Dear colleague,

A carrier released at depth $z$ on the axis of your storage junction, a disc of radius $a$, is eventually collected with probability $(2/\pi)\arctan(a/z)$. At a large distance $r$ in any direction into the substrate the probability tends to $2a/(\pi r)$. Here is the derivation, from the diffusion equation to the number for your cell.

\textbf{Premises.} The substrate fills the half-space $z\ge 0$, with $z$ the depth below the surface and $\rho$ the distance from the junction axis, so that $r^2=\rho^2+z^2$. The carrier diffuses with a constant, isotropic diffusion coefficient $D$. There is no electric field, no recombination and no interaction between carriers. The junction is the flat disc $z=0$, $\rho\le a$, and it absorbs every carrier that reaches it. The rest of the surface reflects, and there is no other collector.

\textbf{From diffusion to a static problem.} Let $n(\mathbf r,t)$ be the probability density of a carrier released at $\mathbf r_0$ at time zero. It obeys
\begin{equation}
\frac{\partial n}{\partial t}=D\nabla^2 n,\qquad
n=0\ \text{on the disc},\qquad
\frac{\partial n}{\partial z}=0\ \text{on the rest of the surface}.
\label{eq:diff}
\end{equation}
The probability $C(t)$ of capture by time $t$ grows at the rate at which the diffusion current enters the disc,
\begin{equation}
\frac{dC}{dt}=D\int_{\text{disc}}\frac{\partial n}{\partial z}\,dS .
\label{eq:rate}
\end{equation}
The sign is positive because the density rises from zero as one moves into the substrate.

Now suppose we have a time-independent function $w(\mathbf r)$ with these properties:
\begin{equation}
\nabla^2 w=0,\quad
w=1\ \text{on the disc},\quad
\frac{\partial w}{\partial z}=0\ \text{on the rest of the surface},\quad
w\to0\ \text{as}\ r\to\infty .
\label{eq:w}
\end{equation}
Multiply the diffusion equation by $w$, integrate over the substrate and apply Green's second identity. The outward normal at the surface points along $-z$, so
\begin{equation}
\frac{d}{dt}\int w\,n\,dV
= D\int\left(w\nabla^2 n-n\nabla^2 w\right)dV
=-D\int_{z=0}\left(w\frac{\partial n}{\partial z}-n\frac{\partial w}{\partial z}\right)dS .
\end{equation}
The distant boundary contributes nothing, because $n$ has a Gaussian tail. On the reflecting surface both normal derivatives vanish. On the disc $n=0$ and $w=1$, which leaves $-dC/dt$ by \eqref{eq:rate}.

The rim of the disc needs a separate look, since gradients diverge there. Near the rim the problem is locally two-dimensional, with a zero-value condition on one side and a zero-slope condition on the other. The leading local solution varies as the square root of the distance $\delta$ from the rim, so the gradients of $n$ and $w$ grow no faster than $\delta^{-1/2}$. A half-tube of radius $\delta$ around the rim has an area proportional to $\delta$. Its contribution therefore vanishes as $\delta^{1/2}$, and the identity stands.

At time zero all the probability sits at $\mathbf r_0$ and $C=0$. Integration over time gives
\begin{equation}
C(t)+\int w\,n\,dV=w(\mathbf r_0).
\label{eq:balance}
\end{equation}
If the remaining integral dies out at long times, $w(\mathbf r_0)$ is the eventual capture probability. I shall construct $w$ first and then show that the integral does die out.

\textbf{Coordinates that fit the disc.} Introduce $\zeta\ge0$ and $0\le\mu\le1$ through
\begin{equation}
\rho=a\sqrt{(1+\zeta^2)(1-\mu^2)},\qquad z=a\,\zeta\mu .
\label{eq:coords}
\end{equation}
The disc is $\zeta=0$. The rest of the surface is $\mu=0$, and the axis is $\mu=1$, where $z=a\zeta$. Differentiation of \eqref{eq:coords} shows that the coordinates are orthogonal, with scale factors
\begin{equation}
h_\zeta=a\sqrt{\frac{\zeta^2+\mu^2}{1+\zeta^2}},\qquad
h_\mu=a\sqrt{\frac{\zeta^2+\mu^2}{1-\mu^2}},\qquad
h_\varphi=\rho ,
\end{equation}
where $\varphi$ is the angle around the axis. Since the disc is a surface of constant $\zeta$, try a function $w(\zeta)$. Its Laplacian is
\begin{equation}
\nabla^2w=\frac{1}{h_\zeta h_\mu h_\varphi}\frac{d}{d\zeta}\left(\frac{h_\mu h_\varphi}{h_\zeta}\frac{dw}{d\zeta}\right),
\qquad
\frac{h_\mu h_\varphi}{h_\zeta}=a(1+\zeta^2).
\end{equation}
The factor in the bracket does not contain $\mu$, so the trial form is consistent. Laplace's equation becomes
\begin{equation}
(1+\zeta^2)\frac{dw}{d\zeta}=\text{constant}.
\end{equation}
Integrating with $w(0)=1$ and $w(\infty)=0$ fixes both constants:
\begin{equation}
w=1-\frac{2}{\pi}\arctan\zeta=\frac{2}{\pi}\arctan\frac1\zeta .
\label{eq:sol}
\end{equation}
At $\zeta=0$ the last form is understood as its limit, 1.

\textbf{Back to position.} Adding the squares in \eqref{eq:coords} gives
\begin{equation}
r^2=a^2(1+\zeta^2-\mu^2).
\label{eq:r}
\end{equation}
Insert $\mu=z/(a\zeta)$ and solve the resulting quadratic for $q=a^2\zeta^2$, taking the non-negative root:
\begin{equation}
q=\frac12\left[r^2-a^2+\sqrt{(r^2-a^2)^2+4a^2z^2}\right],\qquad
w=\frac2\pi\arctan\frac{a}{\sqrt q}.
\label{eq:general}
\end{equation}
This is the capture probability for any release point, on or off the axis. It also settles the remaining boundary condition. On the surface outside the disc $q=\rho^2-a^2>0$, and near such a point $q$ is a smooth function of $z^2$. Hence $\partial w/\partial z=0$ there. Away from the disc $w$ is smooth on the axis too, so Laplace's equation holds there by continuity.

\textbf{Large distance.} Because $\mu^2$ lies between 0 and 1, \eqref{eq:r} gives $\sqrt{r^2/a^2-1}\le\zeta\le r/a$ for $r>a$. The arctangent in \eqref{eq:sol} falls as $\zeta$ rises, so
\begin{equation}
\frac2\pi\arctan\frac ar\;\le\; w\;\le\;\frac2\pi\arcsin\frac ar .
\label{eq:bounds}
\end{equation}
The lower bound is reached on the axis and the upper bound at the surface. Divided by $2a/(\pi r)$, both bounds tend to 1 as $r/a\to\infty$. Therefore
\begin{equation}
w\to\frac{2a}{\pi r}
\end{equation}
in every direction. In particular $w\to0$ at infinity, as \eqref{eq:w} requires.

\textbf{The carriers still in the substrate.} It remains to dispose of the integral in \eqref{eq:balance}. Absorption removes paths and adds none, so $n$ cannot exceed the density for a fully reflecting surface. That density is the sum of two free Gaussians, one from the source and one from its mirror image, and each is at most $(4\pi Dt)^{-3/2}$. Split the substrate at a radius $R>a$. Inside, use $w\le1$ and the hemisphere volume $2\pi R^3/3$. Outside, use \eqref{eq:bounds} and the fact that $n$ integrates to at most 1:
\begin{equation}
0\le\int w\,n\,dV\le
\frac{4\pi R^3}{3\,(4\pi Dt)^{3/2}}+\frac2\pi\arcsin\frac aR .
\end{equation}
Let $t\to\infty$ at fixed $R$, and the first term vanishes. Then let $R\to\infty$, and the second vanishes as well. So $C(\infty)=w(\mathbf r_0)$. On the axis $\zeta=z/a$, and \eqref{eq:sol} becomes
\begin{equation}
P(z)=\frac2\pi\arctan\frac az .
\label{eq:axis}
\end{equation}
The diffusion coefficient has dropped out: it sets how long collection takes, while the eventual probability depends on geometry alone.

\textbf{Your junction.} Take $a=$ 50~nm and a release point on the axis at $z=$ 1000~nm. Then $a/z=$ 0.050, and \eqref{eq:axis} gives
\begin{equation}
P=0.03180.
\end{equation}
The large-distance form gives 0.03183. If the release point moves to any other direction at the same distance $r$, \eqref{eq:bounds} confines the probability to the range from 0.03180 to 0.03184. For an assumed packet of 10000 carriers released at the axial point, the mean number eventually collected is $N_0P$, or 318 carriers. In this model the others are never collected.

The distance $r$ from the disc centre runs from the junction radius to your release distance in the figure, which shows the capture probability at the surface and on the axis together with the large-distance form, for fixed $a=$ 50 nm. At $r=a$ the direction matters: capture is certain at the surface, at the rim of the disc, but has a probability of only one half on the axis. Farther out the two curves close in on $2a/(\pi r)$ from above and below, and at your release distance they can hardly be told apart.

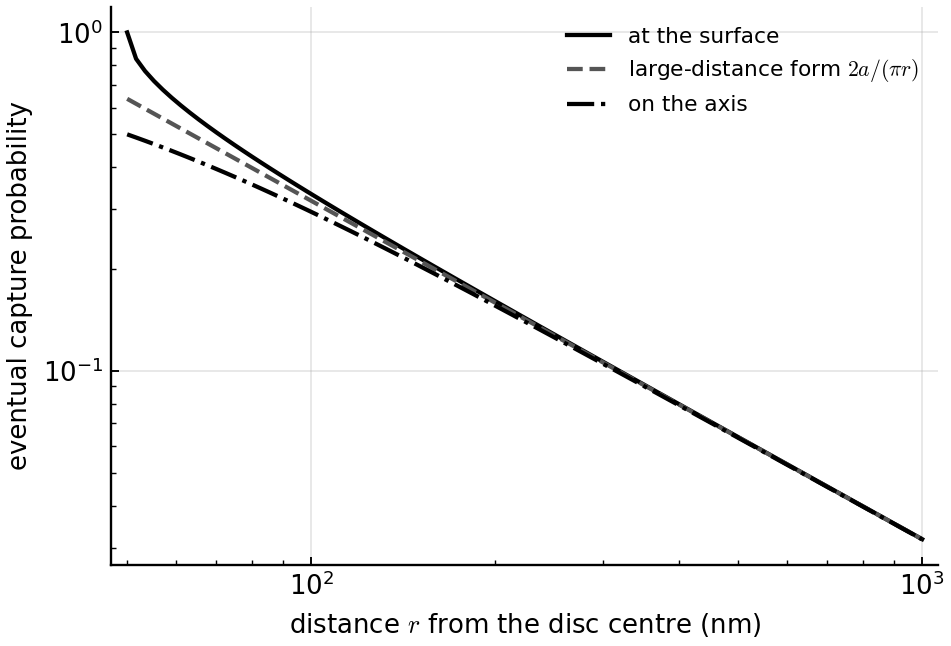

